# Two exchange fields and two Rashba couplings from one plot

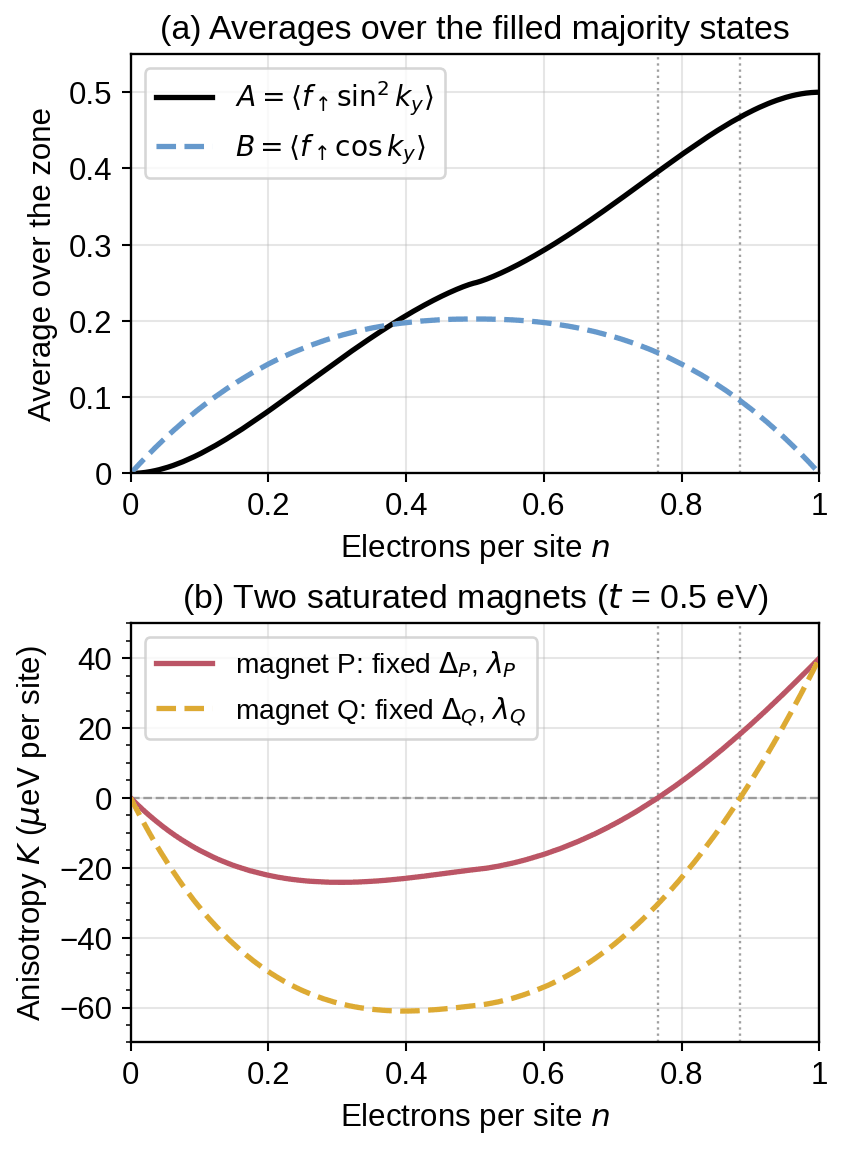

The curves belong to a mean-field model: a square-lattice layer with one orbital per site, hopping $t$, exchange field $\Delta$ and Rashba hopping $\lambda\ll\Delta$. Only majority states are occupied. $K$ is the energy with the magnetization in the plane minus that with it perpendicular. Each magnet keeps its $\Delta$ and $\lambda$ at every filling, but their values aren't printed.

Read by eye, to about 0.005 in $A$ and $B$ and 1–2 μeV in $K$:

| $n$ | $A$ | $B$ | $K_P$ (μeV) | $K_Q$ (μeV) |
|---|---|---|---|---|
| 0.20 | 0.08 | 0.14 | −22 | −50 |
| 0.50 | 0.25 | 0.20 | −20 | −59 |
| 0.77 (left dotted line) | 0.40 | 0.16 | 0 | −30 |
| 0.80 | 0.42 | 0.14 | 5 | −23 |
| 0.89 (right dotted line) | 0.47 | 0.095 | 18 | 0 |

**The zeros give $\Delta$.** Spin-band mixing favours the perpendicular axis, while the shift of the Fermi sea by an in-plane field favours the plane:

$$K=\lambda^2\left(\frac{2A}{\Delta}-\frac{B}{t}\right).$$

Where $K=0$, $\lambda$ drops out and $\Delta=2tA/B$. With $t=0.5$ eV, the two dotted lines give $\Delta_P\approx2.5$ eV and $\Delta_Q\approx4.9$ eV. The second is uncertain by about 0.3 eV, mostly because $B$ is small there.

**The right edge gives $\lambda$.** At $n=1$, $B$ vanishes and $A=\tfrac12$, so $K=\lambda^2/\Delta$. Read the height at which the curves end in panel (b), multiply by each $\Delta$ and take the root: $\lambda_P\approx10$ meV and $\lambda_Q\approx14$ meV.

**What the table adds.** Subtract the last two columns and divide by $B$. From top to bottom, $(K_P-K_Q)/B$ is 200, 195, 188, 200 and 189 μeV: constant within the reading error. Neither anisotropy curve is symmetric about half filling, yet the distance between them is, because it is a scaled copy of the blue dashed curve in panel (a).

The shared endpoint explains this. It makes $\lambda^2/\Delta$ equal for the two magnets, so their mixing terms agree at *every* filling. Only the Fermi-sea terms differ:

$$K_P-K_Q=(\lambda_Q^2-\lambda_P^2)\,\frac{B}{t}.$$

The half-filling row then gives $\lambda_Q^2-\lambda_P^2\approx98$ meV², against $14^2-10^2=96$ meV² from the values above. Magnet Q's deeper valley therefore comes from its larger Rashba coupling, whose effect on the mixing term is exactly offset by its larger exchange field.

The uniform magnetization is imposed throughout. To the left of its zero, each magnet has lower energy with that magnetization in the plane. To the right, perpendicular beats in-plane, but in this saturated model a slow spiral then has lower energy than either. Perpendicular uniform order is thus the stable one on neither side of the zero that reveals $\Delta$.